# Oxidising a polysilicon film: consumption time and dopant content

A flat polysilicon film of initial thickness $h_0$ lies on an inert layer that takes up neither oxygen nor dopant. Its top face oxidises at constant temperature and oxygen pressure, starting without oxide. All amounts are counted per unit of film area, and that area stays fixed.

| Symbol | Meaning |
|---|---|
| $h$, $x$ | remaining film thickness, oxide thickness |
| $\alpha$ | silicon thickness consumed per oxide thickness grown, $0<\alpha<1$ |
| $B$, $K=B/A$ | parabolic and linear rate constants |
| $C$, $C_{\rm ox}$ | dopant concentrations in the film and in the oxide at the interface |
| $m=C/C_{\rm ox}$ | segregation coefficient, constant during the oxidation |

The letter $B$ denotes the rate constant; the element boron is spelled out. The definition of $\alpha$ gives

$$h=h_0-\alpha x .$$

## Problem 1. Two steps in series

The oxidant has a fixed concentration $c^*$ just inside the outer oxide surface. It diffuses through the oxide with constant diffusivity $D$ and reacts at the silicon interface with flux $kc_i$, where $c_i$ is its concentration there. The flux is quasi-steady, so it is the same at every depth. One unit volume of oxide takes up $N$ oxidant molecules. Find $dx/dt$.

**Predict first.** Diffusion and reaction follow one another. Which quantity adds up over the two steps: the growth rate, or the time needed per unit of oxide thickness?

### Solution

Equal fluxes through the oxide and into the reaction require

$$\frac{D(c^*-c_i)}{x}=kc_i\quad\Rightarrow\quad c_i=\frac{c^*}{1+kx/D}.$$

The growth rate is $dx/dt=kc_i/N$. Its reciprocal is

$$\frac{dt}{dx}=\frac{N}{kc^*}+\frac{Nx}{Dc^*}.$$

The times per unit thickness add. With $K=kc^*/N$ and $B=2Dc^*/N$ this becomes

$$\boxed{\frac{dt}{dx}=\frac1K+\frac{2x}{B}=\frac{A+2x}{B}},\qquad A=\frac BK=\frac{2D}{k}.$$

The derivation uses the value of $k$ at the current instant. The rate law therefore also holds when $K$ changes during the oxidation, as long as the flux stays quasi-steady.

## Problem 2. When is the film used up?

Let $A$ and $B$ be constant. Find the time at which the whole film has turned into oxide.

**Predict first.** If $h_0$ is doubled, does the consumption time double, quadruple, or land in between?

### Solution

Integrating the rate law from zero oxide gives

$$t=\frac{x^2+Ax}{B}.$$

The film is gone when $h=0$, which means $x=h_0/\alpha$. Hence

$$\boxed{t_c=\frac{(h_0/\alpha)^2+A\,h_0/\alpha}{B}}.$$

Doubling $h_0$ multiplies the first term by 4 and the second by 2. Both terms are positive, so $t_c$ grows by a factor between 2 and 4.

## Problem 3. Does the shrinking film gain or lose concentration?

Diffusion along grain boundaries keeps the dopant uniform across the film. Dopant that enters the oxide is frozen there, and none leaves through the outer surface. The film starts at concentration $C_0$. Find $C$ as a function of $h$.

**Predict first.** Let the oxide grow by $dx$. How much dopant did the consumed silicon hold, and how much does the new oxide accept? Decide from these two amounts when the remaining film becomes richer.

### Solution

The consumed silicon held $C\alpha\,dx$. The new oxide accepts $C_{\rm ox}\,dx=(C/m)\,dx$. The difference stays in the film, so the film becomes richer if $\alpha>1/m$, that is, if $\alpha m>1$.

The differential balance turns this comparison into a law. The film holds the amount $Ch$, and its loss is the gain of the oxide:

$$d(Ch)=-\frac Cm\,dx .$$

**Next step?** The right side contains $dx$, while the left side contains $h$. Which relation removes $x$?

From $h=h_0-\alpha x$ follows $dx=-dh/\alpha$. Therefore

$$h\,dC+C\,dh=\frac{C}{\alpha m}\,dh
\quad\Rightarrow\quad
\frac{dC}{C}=\left(\frac1{\alpha m}-1\right)\frac{dh}{h}.$$

Integration from $(h_0,C_0)$ gives

$$\boxed{C=C_0\left(\frac h{h_0}\right)^{p}},\qquad p=\frac1{\alpha m}-1 .$$

Three cases follow for a shrinking film:

- $\alpha m>1$: $p<0$, and the film is enriched.
- $\alpha m=1$: $p=0$, and the concentration stays at $C_0$.
- $\alpha m<1$: $p>0$, and the film is depleted.

The value $m=1$ belongs to the third case, because $\alpha<1$. Film and new oxide then have equal concentrations at the interface, but the new oxide is thicker than the silicon it replaces and so takes more dopant than that silicon held.

Remaining thickness $h/h_0$ is the horizontal variable in the plot of $C/C_0$, with $\alpha m$ held fixed at 2, 1, 2/3 or 1/3 along each line. Read from right to left, as the film thins, the concentration rises for $\alpha m=2$, stays level for $\alpha m=1$ and falls for the two smaller values, with $\alpha m=1/3$ lying lowest.

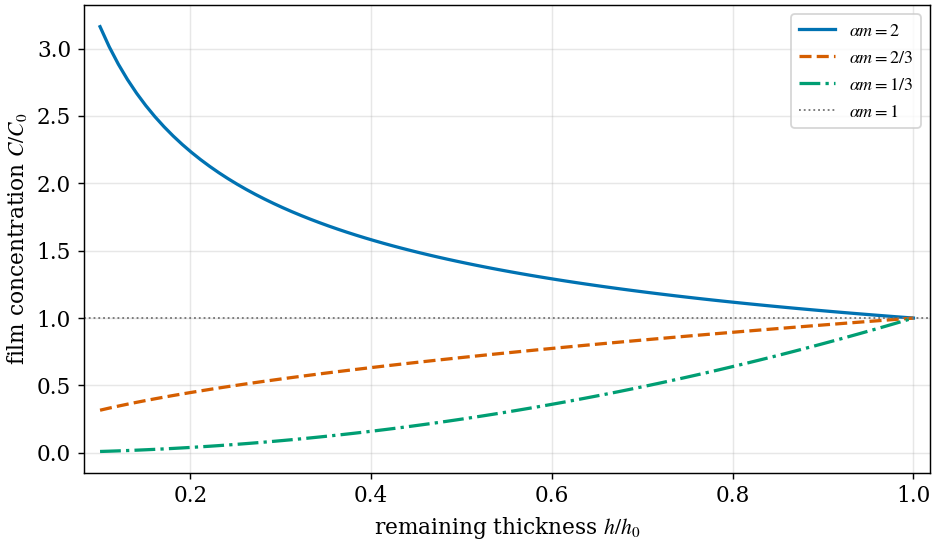

## Problem 4. Account for every dopant atom

Find the dopant profile in the oxide and show that film and oxide together still hold $C_0h_0$.

**Predict first.** In the enriched case $C$ grows without bound as $h\to0$. Does the amount $Ch$ left in the film also grow?

### Solution

Multiplying the power law by $h$ gives the amount in the film:

$$Ch=C_0h_0\left(\frac h{h_0}\right)^{1/(\alpha m)} .$$

The exponent is positive for every $m>0$. The amount therefore falls to zero as $h\to0$, even when the concentration rises.

New oxide forms at the silicon interface, beneath the older oxide. The layer at depth $z$ below the outer surface was thus formed when the oxide thickness was $z$ and the film thickness was $h_0-\alpha z$. Its frozen concentration is

$$C_{\rm ox}(z)=\frac{C_0}{m}\left(1-\frac{\alpha z}{h_0}\right)^{p}.$$

**Next step?** Which integral gives the amount in the oxide, and what must it equal?

With $u=1-\alpha z/h_0$ and $p+1=1/(\alpha m)$,

$$\int_0^x C_{\rm ox}\,dz=\frac{C_0h_0}{\alpha m}\int_{h/h_0}^1u^p\,du
=C_0h_0\left[1-\left(\frac h{h_0}\right)^{1/(\alpha m)}\right].$$

Adding $Ch$ restores $C_0h_0$, so the dopant is conserved.

## Problem 5. Let the dopant act on the reaction

The linear rate constant now depends on the film concentration through the assumed model

$$K(C)=K_i\left(1+g\,\frac C{C_0}\right),\qquad g>0,$$

while $B$ stays constant. Find the time to reach thickness $h$ and the new consumption time. Compare the latter with the result of Problem 2 for $A$ held at its initial value $A_0=B/[K_i(1+g)]$.

**Predict first.** Take a film that loses concentration as it thins. Does the feedback lengthen or shorten the oxidation relative to constant $A_0$?

### Solution

A depleted film has $C<C_0$ once oxidation has begun. Its $K$ is then below the initial value, each further layer takes longer, and the oxidation is lengthened.

For the amount of the change, insert $K(C)$ into the rate law of Problem 1 and integrate:

$$t=\frac{x^2}{B}+\int_0^x\frac{dx'}{K(C(x'))}.$$

**Next step?** The concentration is known as a function of $h$. Which variable makes the integral simplest?

Let $u$ be the film thickness divided by $h_0$. Then $dx'=-(h_0/\alpha)\,du$ and $C/C_0=u^p$, so

$$\boxed{t(h)=\frac{(h_0-h)^2}{\alpha^2B}+\frac{h_0}{\alpha K_i}\int_{h/h_0}^{1}\frac{du}{1+g\,u^{p}}}.$$

Setting $h=0$ gives the consumption time with feedback:

$$t_c=\frac{(h_0/\alpha)^2}{B}+\frac{h_0}{\alpha K_i}\,J,\qquad J=\int_0^1\frac{du}{1+g\,u^p}.$$

Constant $A_0$ corresponds to replacing $J$ by $1/(1+g)$. For $0<u<1$ the comparison is:

- $\alpha m<1$: $u^p<1$, so $J>1/(1+g)$ and feedback lengthens the consumption.
- $\alpha m=1$: $u^p=1$, and the result of Problem 2 is recovered with $A=A_0$.
- $\alpha m>1$: $u^p>1$, so $J<1/(1+g)$ and feedback shortens the consumption.

**A case to try by hand.** Take $\alpha m=1/2$. What are $p$ and $J$?

Here $p=1$, and the integral is elementary: $J=\ln(1+g)/g$.

For weak feedback, expand the integrand to first order in $g$. Since $\int_0^1u^p\,du=1/(p+1)=\alpha m$,

$$J=1-g\,\alpha m+o(g)\qquad(g\to0).$$

The product $\alpha m$ is thus the mean of $C/C_0$ over the consumed silicon thickness, and it sets the first-order feedback on the total time.

## Problem 6. Thin a boron-doped resistor in dry oxygen

A polysilicon resistor has $h_0$ = 100 nm and a boron concentration $C_0$ = 10²⁰ cm$^{-3}$. Dry oxygen thins it to $h_f$ = 80 nm. The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $\alpha$ | 0.44 |
| $m$ for boron | 0.3 |
| $B$ | 3.3 nm²/s |
| $K_i$ | 0.02 nm/s |
| $g$ | 0.5 |

Each boron atom in the film supplies one hole, the hole mobility $\mu$ is constant, and the oxide carries no current. These are further assumptions of the model. Find the oxidation time, the final boron concentration and the change in sheet resistance. Also find the time at which the resistor would be consumed entirely.

**Predict first.** If the boron concentration stayed constant, the sheet resistance would rise by the factor $h_0/h_f$ = 1.25. Will the actual factor be larger or smaller?

### Solution

**Direction.** The product $\alpha m$ = 0.132 is below 1, so the film is depleted. The exponent is $p$ = 6.58. Lost concentration adds to lost thickness, and the resistance factor must exceed $h_0/h_f$.

**Concentration.** The power law of Problem 3 gives

$C_f=C_0(h_f/h_0)^p$ = 2.31 × 10¹⁹ cm$^{-3}$.

By Problem 4 the oxide now holds 81.6 % of the boron.

**Sheet resistance.** With elementary charge $q$, the uniform film has $R_s=1/(q\mu Ch)$. The amount $Ch$ from Problem 4 then gives

$$\boxed{\frac{R_s}{R_{s,0}}=\left(\frac{h}{h_0}\right)^{-1/(\alpha m)}}.$$

At $h=h_f$ the factor is 5.42.

**Time.** The oxide thickness is $x_f=(h_0-h_f)/\alpha$ = 45.5 nm. The formula of Problem 5 has two contributions:

- diffusion through the oxide: $x_f^2/B$ = 626 s
- interface reaction with feedback: 1800 s

Their sum is $t_f$ = 2430 s.

**Next step?** Suppose the time had been computed with constant $A_0$. Would the resistor come out too thick or too thin?

Constant $A_0$ gives 2140 s, which is shorter than $t_f$. Stopping then leaves the film thicker than $h_f$. Because $R_s$ rises as $h$ falls, the sheet resistance also ends below its intended value.

**Complete consumption.** The two calculations for $h=0$ give:

| Linear rate constant | Consumption time |
|---|---|
| held at its initial value | 2.32 × 10⁴ s |
| following the boron concentration | 2.64 × 10⁴ s |

The feedback delays complete consumption by 3190 s in this model.

**One last prediction.** How thin may the film become if its sheet resistance may at most double?

Setting the resistance factor to 2 and solving for the thickness gives

$$h=h_0\,2^{-\alpha m}.$$

This is 91.3 nm. The permitted loss of film thickness is 8.74 nm, whereas a film of constant concentration could lose half its thickness for the same doubling.